# Margin comments: how a substrate broadens a phase transition

**On the premises.** Let $f$ be the fraction of high-temperature phase, $L>0$ the latent heat absorbed per volume, and $e$ the equi-biaxial transformation strain relative to the low-temperature phase. Both phases have the biaxial modulus $M=Y/(1-\nu)$, with $Y$ Young's modulus and $\nu$ Poisson's ratio. The entropy difference is the constant $L/T_0$. The film (thickness $h$) starts unstressed on a flat substrate (thickness $H$, biaxial modulus $M_s$). Mean field means that all domains share one in-plane stress.

**On the factor 2.** Two in-plane stresses do work, so a biaxial elastic strain $\epsilon$ stores $M\epsilon^2$ per volume. If the substrate strains by $u$, the energy per area is $Mh(u-fe)^2+M_sHu^2$. Minimising over $u$ leaves, per film volume,

$$\frac{Me^2f^2}{1+r},\qquad r=\frac{Mh}{M_sH}.$$

Adding $fL(1-T/T_0)$ and setting the derivative with respect to $f$ to zero gives

$$T=T_0(1+wf),\qquad w=\frac{w_0}{1+r},\qquad w_0=\frac{2Me^2}{L}.$$

From $f=0$ to $f=1$ the width is $wT_0$, which tends to $2Me^2T_0/L$ as $r\to0$.

**On what broadens.** The cause is the $f^2$ term. If instead each phase were clamped separately at $r=0$, the energy would be $fMe^2$: a sharp transition, shifted by $Me^2T_0/L$. In the shared-stress case at $r=0$, an initial tensile stress $\sigma_0$ shifts both ends by $-2\sigma_0eT_0/L$ and leaves the width unchanged.

**On small strain.** Let the film consist of cells of volume $v$, each in one phase. Their mixing entropy adds $(k_BT/v)[f\ln f+(1-f)\ln(1-f)]$. Define the width as $\Delta=dT/df$ at $f=1/2$, where $T=T_0(1+w/2)$. Differentiating the equilibrium condition gives

$$\frac{\Delta}{T_0}=w+4s+2sw,\qquad s=\frac{k_BT_0}{vL}.$$

In this model $\Delta/T_0$ depends on the inputs only through $w$ and $s$.

**On the numbers.** The model is an oxide film with a high-temperature transition. All its inputs are assumed: $T_0=$ 1100 K, $M=$ 250 GPa, $e=$ 0.4 %, $L=$ 200 J/cm³, cells of edge 5 nm, $h=$ 50 nm, $H=$ 500 µm, $M_s=$ 180 GPa. Elastic constraint alone gives $wT_0=$ 44.0 K, mixing entropy alone $4sT_0=$ 2.67 K, and both together $\Delta=$ 46.7 K.

**On the crossovers.** Each row varies one quantity and holds the other inputs fixed. Entries are $\Delta/T_0$, leading term first, then the correction. The crossover is where the two are equal. Those in $L$ and $T_0$ are formal extrapolations of the model, not predictions for a film: they lie below a hundredth of the assumed $L$ and above ten times the assumed $T_0$.

| Varied | Small | Large | Crossover in the model |
|---|---|---|---|
| $e$ | $4s+(1+2s)w$ | $(1+2s)w+4s$ | 0.0985 % |
| $L$ | $2sw+(w+4s)$ | $(w+4s)+2sw$ | 0.229 J/cm³ |
| $T_0$ | $w+(4+2w)s$ | $(4+2w)s+w$ | 1.77 × 10⁴ K |
| $v$ | $(4+2w)s+w$ | $w+(4+2w)s$ | 7.75 nm³ |

**On stiffness and thickness.** These act through $w$:

$$w\simeq w_0(1-r)\ \ (r\ll1),\qquad w\simeq\frac{w_0}{r}\left(1-\frac1r\right)\ \ (r\gg1).$$

- **Raising $M$:** $\Delta$ leaves the entropy value $4sT_0$ around $w=4s/(1+2s)$, here $M=$ 15.2 GPa. It levels off beyond $r=1$, here $M=$ 1.80 × 10⁶ GPa, because $w_0/r=2M_sHe^2/(hL)$ does not contain $M$. The value at $r=1$ is again a formal extrapolation, more than a thousand times the assumed $M$.
- **Raising $h$:** the constraint weakens beyond $r=1$, here $h=$ 360 µm. The elastic term $(1+2s)w$ falls to the entropy term $4s$ at $h=$ 5.57 mm.
- **Raising $M_sH$:** this product enters through $r$ alone and retraces the thickness sequence backwards.

The full width $\Delta$ is compared with its elastic term $(1+2s)wT_0$ and its entropy term $4sT_0$ as the film thickness $h$ varies, with $H=$ 500 µm and all other inputs held at their assumed values. In thin films $\Delta$ stays close to the elastic term, and it falls as $h$ passes $r=1$. Well beyond the thickness of 5.57 mm, where the two terms are equal, it levels off at the entropy term.

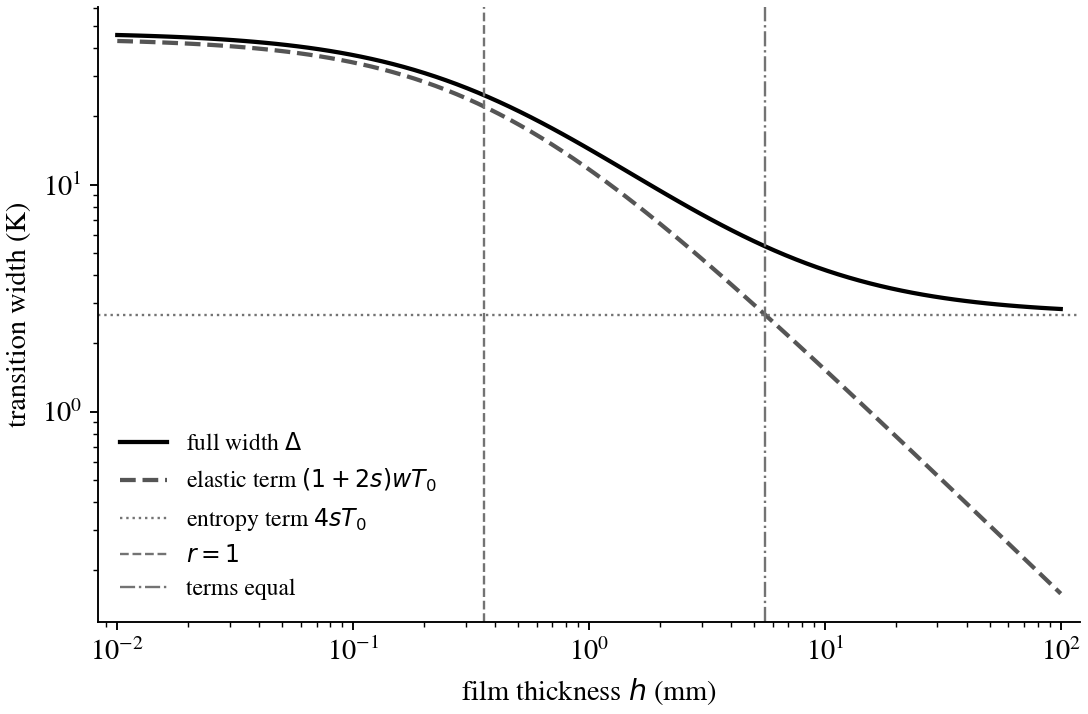

